# Truncating a state that is not the ground state

## Setting up without the assumption

I take a Hermitian Hamiltonian $H$ on a finite-dimensional space, with a nondegenerate ground state $\psi_0$, lowest eigenvalues $E_0<E_1$ and highest eigenvalue $E_{\max}$. I write $K=H-E_0$, which is positive semidefinite. Truncation at one bond of a matrix product state is an orthogonal projector $P$ that keeps some of the Schmidt states of that bond. With $Q=1-P$ and a normalised state $\psi$, the discarded weight is $\epsilon=\langle\psi|Q|\psi\rangle$, and I require $0<\epsilon<1$.

The assumption I examine is $\psi=\psi_0$, so I first go as far as I can without it. Because $Q^2=Q$, the vector

$$\chi=\frac{Q\psi-\epsilon\psi}{\sqrt{\epsilon(1-\epsilon)}}$$

is normalised and orthogonal to $\psi$. The normalised truncated state is

$$\phi=\frac{P\psi}{\sqrt{1-\epsilon}}=\sqrt{1-\epsilon}\,\psi-\sqrt{\epsilon}\,\chi. \tag{1}$$

For any Hermitian operator $O$ this gives

$$\langle\phi|O|\phi\rangle=(1-\epsilon)\langle\psi|O|\psi\rangle+\epsilon\langle\chi|O|\chi\rangle-2\sqrt{\epsilon(1-\epsilon)}\,\mathrm{Re}\langle\chi|O|\psi\rangle .$$

An observable for which $\mathrm{Re}\langle\chi|O|\psi\rangle$ stays away from zero as $\epsilon\to0$ therefore errs at order $\sqrt\epsilon$. Putting $O=K$ and $E=\langle\phi|H|\phi\rangle$, I get

$$E-E_0=(1-\epsilon)\,\delta+\epsilon\Delta+X,\qquad X=-2\sqrt{\epsilon(1-\epsilon)}\,g, \tag{2}$$

where

$$\delta=\langle\psi|K|\psi\rangle,\qquad \Delta=\langle\chi|K|\chi\rangle,\qquad g=\mathrm{Re}\langle\chi|K|\psi\rangle .$$

Here $\delta$ is the energy error that the state had before truncation.

## Where the assumption enters

If $\psi=\psi_0$, then $K\psi=0$, which removes both $\delta$ and $g$ from (2). It also gives $KQ\psi=\sqrt{\epsilon(1-\epsilon)}\,K\chi$, so that

$$E-E_0=\epsilon\Delta=\frac{\langle Q\psi|K|Q\psi\rangle}{1-\epsilon}.$$

Since $\chi$ is now orthogonal to the ground state, $\Delta$ is an average of excitation energies, and

$$\epsilon\,(E_1-E_0)\le E-E_0\le\epsilon\,(E_{\max}-E_0).$$

Truncations that share one value of $\Delta$ then lie on a straight line in $\epsilon$ with intercept $E_0$. The energy escapes the $\sqrt\epsilon$ term because $\psi$ is an eigenvector of the operator being measured.

## The first correction

Now let $\psi=\sqrt{1-\mu^2}\,\psi_0+\mu\,\xi$, with $\xi$ normalised and orthogonal to $\psi_0$, and let $\epsilon$, $\chi$ and $\Delta$ refer to this state. Then $K\psi=\mu K\xi$, so

$$\delta=\mu^2\langle\xi|K|\xi\rangle,\qquad g=\mu\,\mathrm{Re}\langle\chi|K|\xi\rangle .$$

The offset $\delta$ is of second order in $\mu$. The first correction to the linear law is thus $X$, which carries the factor $\mu\sqrt\epsilon$ and can have either sign.

To bound it I apply the Cauchy–Schwarz inequality to $K^{1/2}\chi$ and $K^{1/2}\psi$, which gives $g^2\le\delta\Delta$. For positive $\delta$ and $\Delta$ I define $\kappa=g/\sqrt{\delta\Delta}$ and obtain

$$\frac{X}{\epsilon\Delta}=-2\kappa\sqrt{\frac{(1-\epsilon)\,\delta}{\epsilon\Delta}},\qquad|\kappa|\le1. \tag{3}$$

The relative correction goes as the square root of the ratio of the prior error to the linear term. A sufficient condition for $|X|\le q\,\epsilon\Delta$, with a chosen tolerance $q$, is

$$\delta\le\tfrac14\,q^2\,\epsilon\Delta. \tag{4}$$

What remains is to find which values $\kappa$ takes in a chain.

## A model of H₅₀

I model the open chain by $N=50$ orthonormal localised orbitals, one per atom, holding 50 electrons. The one-electron matrix $h$ has elements $-t$ between neighbours and zero elsewhere, with an assumed $t$ of 5 eV. I leave out the electron repulsion, so $\psi_0$ is a determinant, and all numbers below belong to this model. Its density matrix per spin is the projector

$$C_{ij}=\frac{2}{N+1}\sum_{n=1}^{N/2}\sin\frac{\pi ni}{N+1}\sin\frac{\pi nj}{N+1}.$$

Summing the cosines gives $C_{ii}=1/2$ and, for $i\ne j$,

$$C_{ij}=s(i-j)-s(i+j),\qquad s(m)=\frac{\sin(\pi m/2)}{2(N+1)\sin[\pi m/(2N+2)]}.$$

I cut the central bond and diagonalise the left $25\times25$ block of $C$. Its eigenvalues $\nu$ lie strictly between 0 and 1, because a nonzero sum $\sum_{i\le25}u_i\sin ix$ cannot vanish at 25 points of $(0,\pi)$. Each unit eigenvector $u$, padded with zeros, has a unit partner $v=(Cu-\nu u)/\sqrt{\nu(1-\nu)}$ on the right half, and $Cu/\sqrt\nu=\sqrt\nu\,u+\sqrt{1-\nu}\,v$ is an occupied orbital. Calling the more heavily weighted of the two $a$ and the other $b$, I have

$$f=\cos\theta_0\,a+\sin\theta_0\,b,\qquad \bar f=-\sin\theta_0\,a+\cos\theta_0\,b,\qquad \sin^2\theta_0=\min(\nu,1-\nu).$$

The 25 planes spanned by such pairs are mutually orthogonal, so $f$ is occupied and $\bar f$ is empty. Since $h$ commutes with $C$, it has no element between them, and I define the splitting

$$\omega=\bar f^{\,T}h\bar f-f^Thf .$$

Reversing the sign of every second site orbital sends $h$ to $-h$ and $C$ to $1-C$. The eigenvalues therefore consist of one $\nu=1/2$ and twelve pairs $\nu,1-\nu$, the members of a pair sharing $\theta_0$ and $\omega$. With spin, each pair is a level of four occupied spin orbitals, and I number the levels $k=1,2,\dots$ by decreasing $\theta_0$.

The occupation patterns of the orbitals $u$ label the Schmidt states of the bond. My projector keeps the patterns in which all four electrons of one chosen level $k$ sit in their orbitals $a$, and it leaves the other levels untouched.

## Putting an error into the state

For $\psi$ I take the determinant in which the four orbitals of that same level are rotated to $\cos\eta\,f+\sin\eta\,\bar f$. Their mixing angle becomes $\theta=\theta_0+\eta$, which I keep between 0 and $\pi/2$. The projector replaces each of them by $a=\cos\theta_0\,f-\sin\theta_0\,\bar f$, with amplitude $\cos\theta$. Adding the orbital contributions gives

$$\delta=4\omega\sin^2\eta,\qquad \epsilon=1-\cos^8\theta,\qquad E-E_0=4\omega\sin^2\theta_0. \tag{5}$$

The truncated state is independent of $\eta$, whereas the discarded weight I would read off depends on it.

For $g$ I evaluate $\langle\phi|H|\psi\rangle/\langle\phi|\psi\rangle-\langle\psi|H|\psi\rangle$ in two ways. By (1) it equals $-g\sqrt{\epsilon/(1-\epsilon)}$. The orbital overlap matrix of the two determinants is diagonal, so by Löwdin's rule it is also a sum over orbitals. Those untouched by $P$ contribute zero, and each of the four projected ones contributes $-\omega\tan\theta\sin\eta\cos\eta$. Equating the two forms,

$$X=-4(1-\epsilon)\,\omega\tan\theta\,\sin2\eta. \tag{6}$$

The linear term $\epsilon\Delta$ now follows from (2), (5) and (6). To second order in the angles, $\delta=4\omega\eta^2$, $\epsilon\Delta=4\omega\theta^2$ and $X=-8\omega\theta\eta$, the three terms of $4\omega(\theta-\eta)^2$. In this limit $\kappa$ equals the sign of $\eta$.

## Size of the correction

I fix an assumed prior error $\delta$ of 0.1 meV and choose $\eta>0$ from (5) to produce it. Each row is a different state, with the error placed in the level being truncated.

| $k$ | $\omega$ (eV) | $\epsilon$ | $E-E_0$ (meV) | $\epsilon\Delta$ (meV) | $X$ (meV) | $X/\epsilon\Delta$ | $\kappa$ |
|---|---|---|---|---|---|---|---|
| 1 | 6.41 | 0.112 | 732.4 | 747.9 | −15.6 | −0.0209 | 0.957 |
| 2 | 7.94 | 0.00153 | 10.0 | 12.1 | −2.20 | −0.181 | 1.000 |
| 3 | 9.15 | 3.25 × 10⁻⁵ | 0.0526 | 0.298 | −0.345 | −1.16 | 1.000 |
| 4 | 10.3 | 1.05 × 10⁻⁵ | 1.27 × 10⁻⁴ | 0.107 | −0.207 | −1.93 | 1.000 |

In every row $|X|$ exceeds $\delta$, and its share of the linear term grows as $\epsilon$ falls. From $k=2$ on, $\kappa$ is within one percent of the limit in (3). At $k=4$ the correction outweighs the linear term and $E-E_0<\delta$, so the truncation lowers the energy.

The relative correction $|X|/\epsilon\Delta$ rises as $\sqrt\delta$ while $\eta\ll\theta_0$ and bends towards 2 once $\eta$ exceeds $\theta_0$, following the small-angle form $2\eta/(\theta_0+\eta)$. I plot it for the four levels of the table against the prior error placed in the truncated level, with $\eta>0$ and $t$ held at 5 eV. In the range shown, only $k=3$ and $k=4$ cross the line $|X|=\epsilon\Delta$, above which the correction outweighs the linear term.

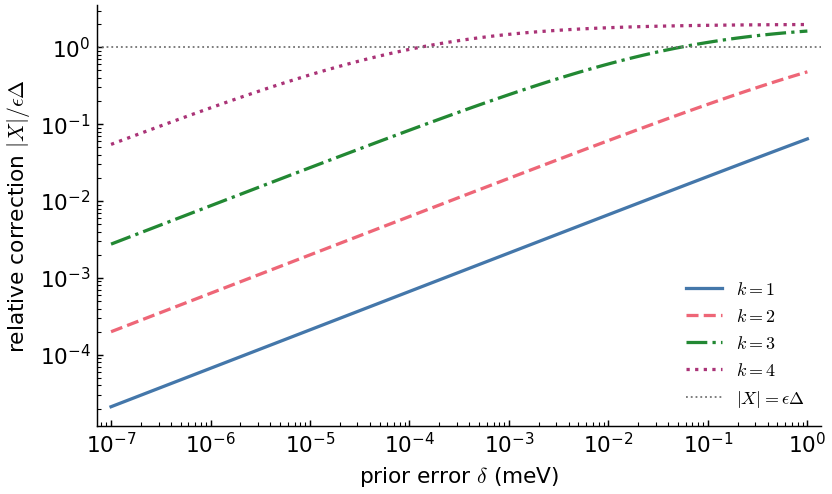

If I put the same $\delta$ into a level that $P$ leaves alone, the projected orbitals have $\eta=0$ and the sum leading to (6) gives $X=0$. At one and the same prior error, the correction in this chain thus ranges from zero to nearly the Cauchy–Schwarz bound, depending on where the error sits.

Without knowing where it sits, I can use (4). For a state whose own linear term $\epsilon\Delta$ is 0.05 meV, a tolerance $q$ of 0.1 is guaranteed if that state has a $\delta$ of at most 1.25 × 10⁻⁴ meV.